\textbf{Lecturer:} A titanium crystal bar grows by the van Arkel--de Boer process on the axis of a cylindrical vessel of radius $R$ = 50 mm. Crude metal lines the wall, iodine carries it through the gas as an iodide, and the iodide decomposes on the hot filament. Here are six readings of the filament radius $r_i$ at times $t_i$ after the start of growth. They are made up for the exercise and rounded to two decimals.

\begin{center}
\begin{tabular}{lcccccc}
$i$ & 1 & 2 & 3 & 4 & 5 & 6 \\ \hline
$t_i$ (h) & 2.0 & 5.0 & 10.0 & 20.0 & 35.0 & 50.0 \\
$r_i$ (mm) & 1.65 & 2.30 & 3.29 & 4.73 & 6.61 & 8.16
\end{tabular}
\end{center}

Take the errors of the radii, rounding included, as independent and Gaussian, with zero mean and standard deviation $\sigma$ = 0.03 mm, and take the times as free of error. The starting radius $r_0$ was not recorded. We want $r_0$, whatever the readings fix about transport through the gas, and the errors of both. Errors are carried to first order, and $\pm$ marks one standard error.

\textbf{Student:} Growth limited by diffusion should make $r^2$ linear in $t$. Why not fit that straight line?

\textbf{Lecturer:} Test it on the readings. Between readings $i$ and $j$ the slope of $r^2$ is $(r_j^2-r_i^2)/(t_j-t_i)$, with standard error $2\sigma(r_i^2+r_j^2)^{1/2}/(t_j-t_i)$. The first interval gives 0.86 $\pm$ 0.06 mm$^2$/h and the last gives 1.53 $\pm$ 0.04 mm$^2$/h. They differ by more than five times the error of their difference, so we need another law.

Take these premises. The filament is a smooth, dense cylinder, and transport is purely radial. One iodide, with one titanium atom per molecule and molar concentration $c$, carries the metal. It is dilute in a gas at rest and moves by Fick diffusion alone, with a constant, uniform coefficient $D$. Each surface holds the adjacent gas at a fixed equilibrium concentration, $c_w$ at the wall and $c_f$ at the filament, with $\Delta c=c_w-c_f>0$. At each instant the profile is the steady one for the current radius $r$.

\textbf{Student:} The filament is hotter than the wall, yet no temperature appears. And a profile around a moving boundary cannot be steady.

\textbf{Lecturer:} In this model the two surface temperatures are held constant and act through $c_w$ and $c_f$ alone. The parameters we infer belong to that model. The steady profile drops the change in the amount of iodide stored in the gas, and once we have numbers we shall compute that change for the store above the level $c_f$.

Let $\rho$ be the distance from the axis. In a steady state the same amount crosses every coaxial cylinder, so $\rho\,\partial c/\partial\rho$ does not depend on $\rho$. With the two boundary values,
\begin{equation}\label{eq:profile}
c(\rho)=c_f+\Delta c\,\frac{\ln(\rho/r)}{\ln(R/r)} .
\end{equation}
The inward flow of metal per unit length of filament is
\begin{equation}\label{eq:flow}
Q=2\pi\rho D\,\frac{\partial c}{\partial\rho}=\frac{2\pi D\,\Delta c}{\ln(R/r)} .
\end{equation}
Each mole deposited adds the molar volume $V_m$ of the metal, so $2\pi r\,dr/dt=V_mQ$, or
\begin{equation}\label{eq:rate}
\frac{dr}{dt}=\frac{K}{g(r)},\qquad g(r)=r\ln\frac{R}{r},\qquad K=V_mD\,\Delta c .
\end{equation}
Hence $d(r^2)/dt=\frac{2}{\ln(R/r)}\,K$, which rises as the bar thickens, as the two slopes did. Separate the variables and integrate $g$ by parts. For $0<r_0\le r<R$ the growth law is
\begin{equation}\label{eq:law}
t=\frac{F(r)-F(r_0)}{V_mD\,\Delta c},\qquad F(r)=\frac{r^2}{2}\ln\frac{R}{r}+\frac{r^2}{4} .
\end{equation}

\textbf{Student:} Then I have four unknowns, $V_m$, $D$, $\Delta c$ and $r_0$. Six readings should be enough for all of them.

\textbf{Lecturer:} Doubling $D$ and halving $\Delta c$ leaves every predicted radius unchanged. The first three unknowns enter \eqref{eq:law} through their product $K$, so no number of radius readings separates them. We can infer $K$ and $F_0=F(r_0)$. With $y_i=F(r_i)$, the law becomes the straight line $y_i=F_0+Kt_i$.

\textbf{Student:} All radii have the same error, so I would give all points the same weight.

\textbf{Lecturer:} You are fitting $y_i$, and $F'=g$. An error $\delta r_i$ becomes $\delta y_i=g_i\,\delta r_i$, where $g_i=g(r_i)$, and the last point has 2.6 times the error of the first. Dividing each residual by its own standard error gives the sum to be minimised,
\begin{equation}\label{eq:chi}
\chi^2=\frac{1}{\sigma^2}\sum_i w_i\,(y_i-F_0-Kt_i)^2,\qquad w_i=\frac{1}{g_i^2} .
\end{equation}
Define
\begin{equation}
W=\sum_i w_i,\qquad \bar t=\frac{1}{W}\sum_i w_it_i,\qquad S=\sum_i w_i\,(t_i-\bar t\,)^2 .
\end{equation}
Setting the derivatives of \eqref{eq:chi} with respect to $F_0$ and $K$ to zero gives the estimates
\begin{equation}\label{eq:fit}
\hat K=\sum_i a_iy_i,\qquad a_i=\frac{w_i\,(t_i-\bar t\,)}{S},\qquad
\hat F_0=\frac{1}{W}\sum_i w_iy_i-\hat K\,\bar t .
\end{equation}
Because $g>0$ for $0<r<R$, $F$ increases there, and $F(\hat r_0)=\hat F_0$ has at most one root in that interval.

\textbf{Student:} Your weights contain the measured radii, so they have errors too. You cannot treat the $a_i$ as constants.

\textbf{Lecturer:} Points lying on a line give that same line for any positive weights. A change of the weights therefore acts on the fit through its product with the residuals. Both are of first order in the errors, so the product is of second order. To first order,
\begin{equation}\label{eq:carry}
\delta\hat K=\sum_i a_ig_i\,\delta r_i,\qquad
\delta\hat F_0=\sum_i\Bigl(\frac{w_i}{W}-\bar t\,a_i\Bigr)g_i\,\delta r_i .
\end{equation}
Square these, multiply them together, and average over the independent errors. Since $w_ig_i^2=1$, $\sum_i a_i=0$ and $\sum_i a_i^2g_i^2=1/S$,
\begin{equation}\label{eq:var}
\sigma_K^2=\frac{\sigma^2}{S},\qquad
\sigma_{F_0}^2=\sigma^2\Bigl(\frac{1}{W}+\frac{\bar t^{\,2}}{S}\Bigr),\qquad
\mathrm{cov}(\hat F_0,\hat K)=-\frac{\sigma^2\,\bar t}{S} .
\end{equation}
The starting radius has the error $\sigma_{r_0}=\sigma_{F_0}/g(\hat r_0)$.

\textbf{Student:} I get $W$ = 0.0822 mm$^{-2}$, $\bar t$ = 10.62 h and $S$ = 14.10 h$^2$/mm$^2$. With the residuals $e_i=y_i-\hat F_0-\hat Kt_i$, turned back into radii by dividing by $g_i$, my table is this.

\begin{center}
\begin{tabular}{cccc}
$i$ & $y_i$ (mm$^2$) & $g_i$ (mm) & $e_i/g_i$ (mm) \\ \hline
1 & 5.32 & 5.63 & 0.018 \\
2 & 9.47 & 7.08 & -0.036 \\
3 & 17.43 & 8.95 & 0.024 \\
4 & 31.97 & 11.15 & -0.022 \\
5 & 55.13 & 13.37 & 0.031 \\
6 & 77.00 & 14.79 & -0.014
\end{tabular}
\end{center}

The fit gives $\hat K$ = 1.500 $\pm$ 0.008 mm$^2$/h and $\hat F_0$ = 2.23 $\pm$ 0.13 mm$^2$, so $\hat r_0$ = 1.00 $\pm$ 0.03 mm. But a fit returns numbers whether or not the law is right.

\textbf{Lecturer:} The residuals test the law. For a correct linear model with two parameters and six independent Gaussian errors, the minimum of $\chi^2$ follows the chi-squared distribution with four degrees of freedom, of mean four and standard deviation $\sqrt8$. Yours is 4.3, within one standard deviation of the mean, so the readings are compatible with \eqref{eq:law}.

The filament radius $r$ is plotted against time for $R$ = 50 mm, $\hat K$ = 1.500 mm$^2$/h and $\hat r_0$ = 1.00 mm, and the fitted law passes within 0.04 mm of every reading. The second curve keeps $r^2$ linear in $t$, with the slope of the first interval. It misses the rise of $d(r^2)/dt$ as the bar thickens and reaches only 6.6 mm at 50 h, where the reading is 8.16 mm.

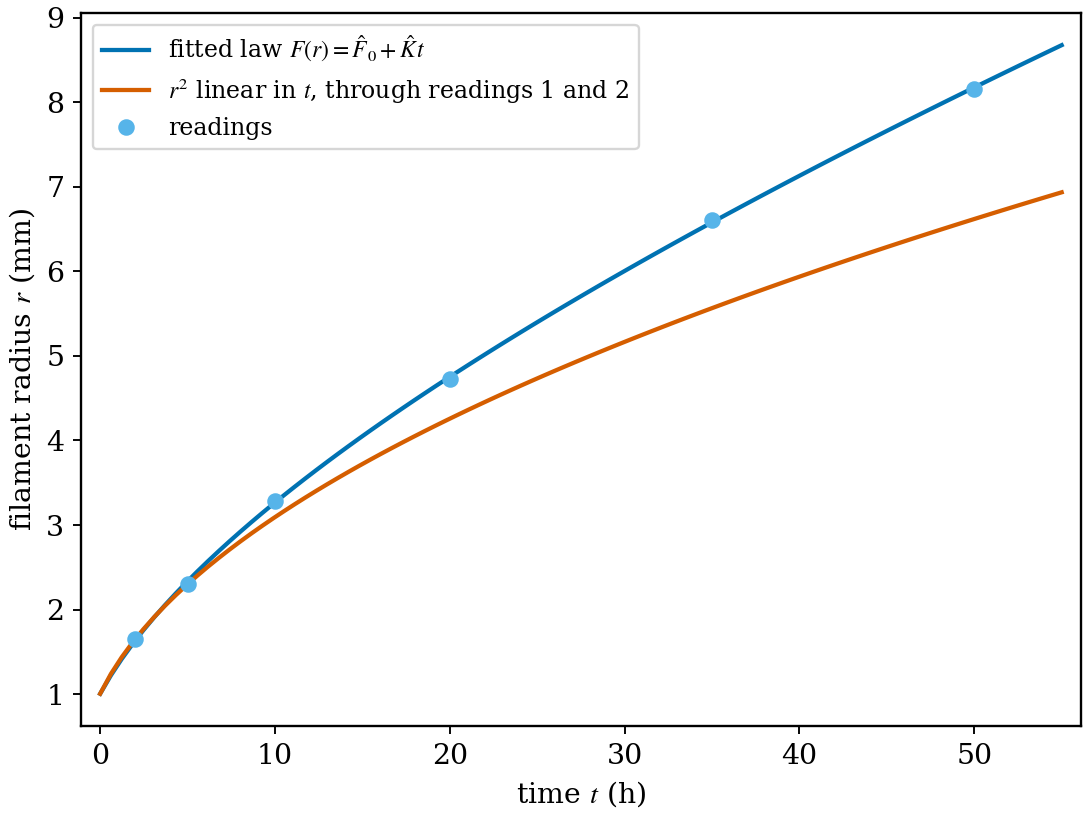

The law then predicts the time $t_*=[F(r_*)-\hat F_0]/\hat K$ needed to reach a chosen radius $r_*$. Its error is $\delta t_*=-(\delta\hat F_0+t_*\,\delta\hat K)/\hat K$, and \eqref{eq:var}, covariance included, gives
\begin{equation}
\sigma_{t_*}=\frac{\sigma}{\hat K}\Bigl[\frac{1}{W}+\frac{(t_*-\bar t\,)^2}{S}\Bigr]^{1/2} .
\end{equation}
For $r_*$ = 12 mm the time is 91.0 $\pm$ 0.4 h.

\textbf{Student:} You claim $K$ to 0.53 percent, but that assumes independent errors. My gauge could be wrong in the same way for every reading, and the layer of crude metal makes $R$ uncertain.

\textbf{Lecturer:} Such errors pass through the same coefficients $a_i$. Let the gauge have an offset $\xi$ and a fractional scale error $\eta$, so that $\delta r_i=\xi+\eta r_i$, and let the wall radius we use be too large by $\delta R$. From \eqref{eq:law}, $\partial F/\partial R=r^2/(2R)$ and $F(r)=r\,g(r)/2+r^2/4$. Inserting the resulting $\delta y_i$ in \eqref{eq:fit} gives
\begin{equation}\label{eq:sys}
\frac{\delta\hat K}{\hat K}=\frac{\xi}{\hat K}\sum_i a_ig_i+(2-s)\,\eta+s\,\frac{\delta R}{R},\qquad
s=\frac{1}{2\hat K}\sum_i a_ir_i^2 .
\end{equation}
The last two coefficients add up to two, as they must: stretching all lengths by one factor multiplies $F$ by its square. For our readings, an error of one percent in $R$ shifts $\hat K$ by 0.43 percent, and one percent in the gauge scale shifts it by 1.57 percent, more than the random error. An offset equal to $\sigma$ shifts it by 0.42 percent.

\textbf{Student:} I still doubt the equilibrium at the filament. If the iodide decomposes at a finite rate, you are blaming diffusion for a delay that belongs to the surface.

\textbf{Lecturer:} Then enlarge the model. Let the concentration next to the filament be $c_s$, and let the deposition flux per unit area be $j=k(c_s-c_f)$ with a constant $k$. Equation \eqref{eq:flow}, with $c_s$ in place of $c_f$, gives $j=D(c_w-c_s)/g(r)$. Eliminating $c_s$ yields $j=D\Delta c/(g+\lambda)$, with the length $\lambda=D/k$. Integrating $dr/dt=V_mj$ gives
\begin{equation}\label{eq:surface}
F(r)+\lambda r=F_0+\lambda r_0+Kt ,
\end{equation}
which returns to \eqref{eq:law} at $\lambda=0$. Work to first order in $\lambda$ and the reading errors together, so that the weights stay as they are. We now fit a line to $y_i+\lambda r_i$. Its slope is $\hat K+\beta\lambda$ and its residuals are $e_i+\lambda u_i$, where $\beta$ and $u_i$ are the slope and residuals of the same weighted fit applied to the radii themselves:
\begin{equation}
\beta=\sum_i a_ir_i,\qquad u_i=r_i-\frac{1}{W}\sum_l w_lr_l-\beta\,(t_i-\bar t\,) .
\end{equation}
Minimising $\sum_i w_i(e_i+\lambda u_i)^2$ gives
\begin{equation}
\hat\lambda=-\frac{1}{U}\sum_i w_iu_ie_i,\qquad U=\sum_i w_iu_i^2 .
\end{equation}
The residuals $u_i$ obey $\sum_i w_iu_i=\sum_i w_iu_it_i=0$, so errors in the fitted line drop out of this sum and $\delta\hat\lambda=-\sum_i w_iu_ig_i\,\delta r_i/U$. Its covariance with $\delta\hat K$ in \eqref{eq:carry} is proportional to $\sum_i a_iu_i$, which vanishes for the same reason. For $\hat\lambda$ and the new slope $\hat K'=\hat K+\beta\hat\lambda$ we therefore have
\begin{equation}
\sigma_\lambda=\frac{\sigma}{\sqrt U},\qquad \sigma_{K'}^2=\sigma_K^2+\beta^2\sigma_\lambda^2 .
\end{equation}

\textbf{Student:} That gives $\beta$ = 0.141 mm/h and $\hat\lambda$ = -0.01 $\pm$ 0.45 mm, within one standard error of zero. So my objection changes nothing?

\textbf{Lecturer:} It changes the error. The readings do not call for a surface resistance, but once you allow one, $\hat K'$ = 1.50 $\pm$ 0.06 mm$^2$/h, with a standard error 8.0 times the earlier one. A faster gas combined with a slower surface gives nearly the same radii, because the part of $\lambda r_i$ that is linear in time is absorbed by the fitted line and just $\lambda u_i$ remains to be detected. The smaller error rests on the premise $\lambda=0$.

\textbf{Student:} Keep $\lambda=0$, then. I still have no concentration difference, and you still owe me the check of the steady profile.

\textbf{Lecturer:} Both need information beyond the radii. Assume the round model values $V_m$ = 10 cm$^3$/mol and $D$ = 20 cm$^2$/s. Then $\Delta c=\hat K/(V_mD)$ = 0.0208 mol/m$^3$, a result of the model and no measured property of the iodide. Its relative error is $\delta\hat K/\hat K-\delta V_m/V_m-\delta D/D$, so an error in either assumed value passes into it in full.

For the check, write $L=\ln(R/r)$. By \eqref{eq:profile}, the amount of iodide stored per unit length above the level $c_f$ is
\begin{equation}
N=\int_r^R (c-c_f)\,2\pi\rho\,d\rho=\pi\Delta c\,\Bigl[R^2-\frac{R^2-r^2}{2L}\Bigr] .
\end{equation}
While the radius grows by $dr$, the filament gains $2\pi r\,dr/V_m$ and this store loses $-(dN/dr)\,dr$. The ratio of the loss to the gain is
\begin{equation}
\epsilon=V_m\Delta c\,\frac{e^{2L}-1-2L}{4L^2}=V_m\Delta c\sum_{n=0}^{\infty}\frac{(2L)^n}{(n+2)!} .
\end{equation}
Every term of the series is positive and $L$ falls as the bar grows, so $\epsilon$ is largest at the start. With $\hat r_0$ and the assumed $D$, the rate of change of the store above $c_f$ is at most 8.4 parts per million of the deposition rate throughout the run.